CHECKPOINT INTERVAL WHEN ERRORS ARE SILENT UNTIL VERIFICATION

Result

Two copies of a computation run side by side. Their states are compared, at cost V, before each checkpoint of cost C. Silent errors strike the pair at total rate λ. To first order in small √(λ(C + V)), the best amount of work between checkpoints and the least overhead are

τ₁ = √((C + V)/λ),  H₁ = 2√(λ(C + V)).

The derivation finds the expected time of one segment, proves that its overhead has a single minimum, and encloses that minimum between bounds that share the stated limit.

1. Premises and conventions

P1. The job is cut into segments. A segment holds work of duration τ > 0, measured as the running time of the two copies side by side without errors. Both copies start from the same correct state and are deterministic.

P2. During work, errors strike each copy as a Poisson process of constant rate λ₁ > 0. The two processes are independent of each other.

P3. An error gives no signal when it strikes. The copies run on to the end of the segment.

P4. At the end of the work the two states are compared, which takes a time V ≥ 0. The states agree if no error struck either copy, and differ if at least one error struck. This premise excludes errors that vanish before the comparison and errors that leave both copies in the same wrong state.

P5. If the states agree, the state is saved, which takes a time C > 0. If they differ, both copies are reset to the last checkpoint, which takes a time R ≥ 0, and the whole segment is run again.

P6. Comparison, saving and resetting are free of errors, and saved states stay intact. C, V and R depend neither on τ nor on λ.

The initial state is correct and counts as the first checkpoint. By P4 a state is saved only after an attempt without errors, so by induction every checkpoint is correct.

The overhead fraction H is the expected extra time divided by the time of the useful work. The reference is the duplicated run without errors, comparisons or checkpoints. The expense of the second copy's hardware is therefore part of the reference and is not counted in H.

2. Probability that an attempt succeeds

A Poisson process of rate λ₁ has no event during τ with probability exp(−λ₁τ). The copies are independent, so neither is struck with probability

q = exp(−λ₁τ) · exp(−λ₁τ) = exp(−λτ),  λ = 2λ₁.  (1)

The rate λ in the result is thus the rate of the pair. An error in either copy makes the states differ and sends both copies back.

Poisson counts in separate time intervals are independent. Successive attempts therefore succeed independently, each with the same probability q.

3. Expected time of one segment

Let K be the number of failed attempts before the first success. Then

P(K = k) = (1 − q)ᵏ q,  k = 0, 1, 2, …

For 0 < q ≤ 1 the series Σ k zᵏ = z/(1 − z)², taken at z = 1 − q, gives the mean

⟨K⟩ = q(1 − q)/q² = 1/q − 1 = exp(λτ) − 1.  (2)

Each of the K + 1 attempts takes τ + V, because a failed attempt also runs to its end and through the comparison. Each failure adds R. The one success adds C. The segment time is

(K + 1)(τ + V) + K R + C.

Its mean follows from (2):

T(τ) = (τ + V) exp(λτ) + R [exp(λτ) − 1] + C.  (3)

No expansion has been used so far.

4. Overhead in dimensionless form

Define

x = λτ,  σ = λ(C + V),  β = λ(V + R).

Subtract τ from (3) and collect the terms:

T − τ = τ(eˣ − 1) + V eˣ + R(eˣ − 1) + C
   = (C + V) + (τ + V + R)(eˣ − 1).

The second line uses V eˣ = V + V(eˣ − 1). Division by τ gives

H(x) = σ/x + (eˣ − 1)(1 + β/x).  (4)

The first term is the cost of one comparison and one checkpoint, spread over the work of the segment. The second is the expected cost of repeated attempts.

5. First-order form and its minimum

Let λ → 0 with C, V and R fixed. Put ε = √σ, so ε → 0, and write β = κε² with the fixed ratio κ = (V + R)/(C + V). Measure the interval in units of τ₁ by setting x = εy. Since λτ₁ = √(λ(C + V)) = ε, this means τ = yτ₁. Equation (4) becomes

H/ε = 1/y + [(exp(εy) − 1)/ε] (1 + κε/y).

For fixed y > 0 the square bracket tends to y and the last factor tends to 1. Hence

H/ε → y + 1/y.  (5)

In the original variables the leading overhead is

h(τ) = (C + V)/τ + λτ.  (6)

The two terms compete: a longer segment spreads the fixed cost more thinly, but loses more work when an error strikes. Completing the square gives

h(τ) = 2√(λ(C + V)) + [√((C + V)/τ) − √(λτ)]².  (7)

The cross term of the square is −2√(λ(C + V)), which cancels the first term on the right. The square is zero when (C + V)/τ = λτ, that is, at τ = τ₁. The minimum of h is therefore 2√(λ(C + V)), and at τ₁ each term supplies half of it.

The limit (5) was taken at fixed y. It does not by itself show that the minimiser of the full function H approaches y = 1. Sections 6 and 7 supply that proof.

6. The full overhead has one minimum, and it lies near τ₁

Differentiate (4):

H′(x) = −σ/x² + eˣ(1 + β/x) − (eˣ − 1)β/x².

Multiply by x²:

x²H′(x) = Q(x) − σ,  Q(x) = eˣ(x² + βx − β) + β.  (8)

Direct substitution gives Q(0) = 0. The derivative of Q is

Q′(x) = eˣ[x² + (2 + β)x],

which is positive for x > 0. Thus

Q(x) = ∫₀ˣ eᵗ[t² + (2 + β)t] dt.  (9)

Q rises continuously from 0 without bound. Since σ > 0, there is exactly one x* > 0 with Q(x*) = σ. By (8), H falls for x < x* and rises for x > x*, so x* is the single global minimum.

Upper bound on x*. In (9), eᵗ > 1 for t > 0, and the bracket exceeds 2t. Therefore

σ = Q(x*) > ∫₀^{x*} 2t dt = x*²,

and so x* < √σ.

Lower bound on x*. On the integration range, eᵗ ≤ exp(x*). Hence

σ ≤ exp(x*) [x*³/3 + (1 + β/2)x*²].

Take out x*² and use x* < √σ in the remaining factors:

x*² > σ exp(−√σ) / (1 + β/2 + √σ/3).  (10)

As λ → 0, both σ and β tend to 0. The lower bound in (10), divided by σ, then tends to 1, while x*²/σ stays below 1. Therefore x*/√σ → 1. Dividing x* by λ turns this into

τ_opt/τ₁ → 1,  with τ_opt < τ₁ for every λ > 0.  (11)

This proves the first-order interval and shows that it errs on the long side of the full optimum.

7. Bounds on the least overhead

Lower bound. For x > 0, eˣ − 1 > x. From (4),

H(x) > σ/x + x + β = 2√σ + β + (√σ − x)²/x ≥ 2√σ + β.

This holds for every x > 0, hence also at x*.

Upper bound. The minimum cannot exceed the value at x = √σ, which is the value at τ = τ₁. Together,

2√σ + β < H_min ≤ √σ + (exp(√σ) − 1)(1 + β/√σ).  (12)

Divide (12) by 2√σ and use β = κσ. The left side becomes 1 + κ√σ/2, which tends to 1. The right side becomes

1/2 + [(exp(√σ) − 1)/(2√σ)](1 + κ√σ),

which also tends to 1/2 + 1/2 = 1. Hence

H_min / [2√(λ(C + V))] → 1.  (13)

The reset time R enters (12) through β alone. Since β is proportional to λ while √σ is proportional to √λ, R affects neither leading result.

If overhead is instead defined as the share of the total time not spent on useful work, it equals H/(1 + H). This function increases with H, so the optimal τ is the same. Since H_min → 0, its minimum has the same leading form.

8. Segments of unequal length

Let a job of total work W be cut into N segments τ₁′, …, τ_N′ fixed in advance. Write H(λτᵢ′) for the overhead of segment i. Expected times add, so the expected job time is

Σ τᵢ′[1 + H(λτᵢ′)] ≥ W(1 + H_min).

Equality requires every λτᵢ′ to equal the single minimiser x*. Unequal segments therefore cannot beat the bound. Equal segments of length τ_opt reach it when W is a whole multiple of τ_opt. For other W, let N be W/τ_opt rounded up. The equal length W/N tends to τ_opt as W grows, and by continuity of H the overhead tends to H_min.

9. Why the loss term is λτ and not λτ/2

By P3, an error early in a segment costs as much work as one near its end: the full τ is repeated. To compare this with errors reported at the moment they strike, find the mean time of the first error, given that one strikes within τ. Its density is λ exp(−λt)/(1 − exp(−λτ)) on 0 < t < τ. Integration by parts gives

⟨t⟩ = 1/λ − τ/(exp(λτ) − 1).  (14)

With eˣ − 1 = x + x²/2 + O(x³), x/(eˣ − 1) = 1 − x/2 + O(x²). Hence ⟨t⟩/τ → 1/2 as λτ → 0. An immediate report would lose half a segment on average in this limit; a silent error loses the whole segment.

Counting a loss of τ/2 per error would replace (6) by (C + V)/τ + λτ/2. Its minimum lies at √(2(C + V)/λ) = √2 τ₁, which is too long for silent errors by a factor √2.

The cost of such a mistake follows from (6). At τ = yτ₁,

h(yτ₁)/h(τ₁) = (y + 1/y)/2.  (15)

For y = √2 the ratio is 3/(2√2), an increase of 6.1 % in the first-order overhead. Using the rate λ₁ of one copy in place of the pair rate λ = 2λ₁ lengthens the interval by the same factor and has the same cost.

In terms of the rate of one copy, the results read

τ₁ = √((C + V)/(2λ₁)),  H₁ = 2√(2λ₁(C + V)).

10. Numerical illustration: duplicated computation compared before saving

Consider a model pair of identical logic circuits that satisfies P1 to P6. All four parameters are assumed:

error rate of one copy: λ₁ = 10⁻⁶ s⁻¹
time to save a checkpoint: C = 60 s
time to compare the two states: V = 20 s
time to reset both copies: R = 40 s

Pair rate, from (1):
λ = 2λ₁ = 2.00 × 10⁻⁶ s⁻¹.

First-order interval:
τ₁ = √((C + V)/λ) = 6325 s.

First-order overhead:
H₁ = 2√(λ(C + V)) = 2.530 %.

Probability that a comparison at the end of such a segment finds a difference:
1 − exp(−λτ₁) = 1.26 %.

Expected time of the segment, from (3):
T(τ₁) = 6485.8 s.

The full equation Q(x*) = σ, solved numerically, gives
τ_opt = x*/λ = 6285 s.
The first-order interval is longer by 0.63 %, on the side required by (11).

The overhead at this full optimum is
H_min = 2.5499 %.
The bounds (12) are 2.5418 % and 2.5499 %, and H_min lies between them. The upper bound is also the full overhead at τ₁. Choosing τ₁ instead of τ_opt therefore raises the overhead by 5.1 × 10⁻⁵ percentage points in this model.

The plot below shows the full overhead H and the two terms of (6) against the work τ between checkpoints, with λ₁ = 10⁻⁶ s⁻¹, C = 60 s, V = 20 s and R = 40 s held fixed. The falling cost of comparing and saving crosses the rising cost of repeated work at τ₁, and the full overhead has its shallow minimum almost exactly there.

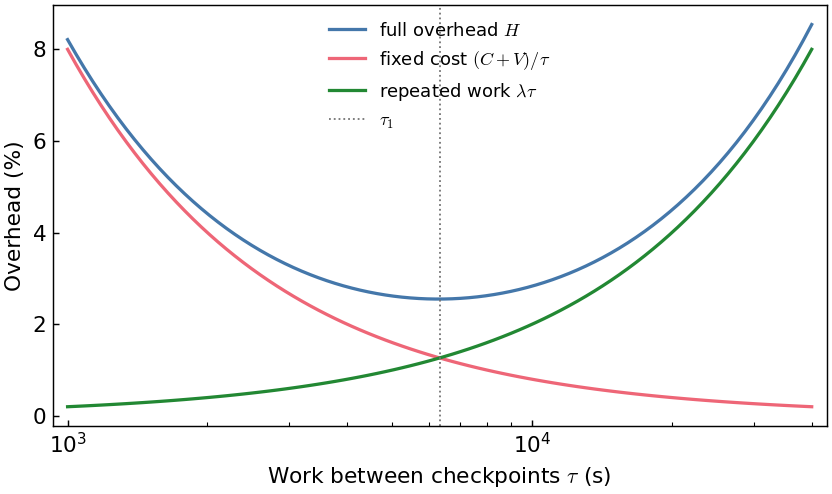

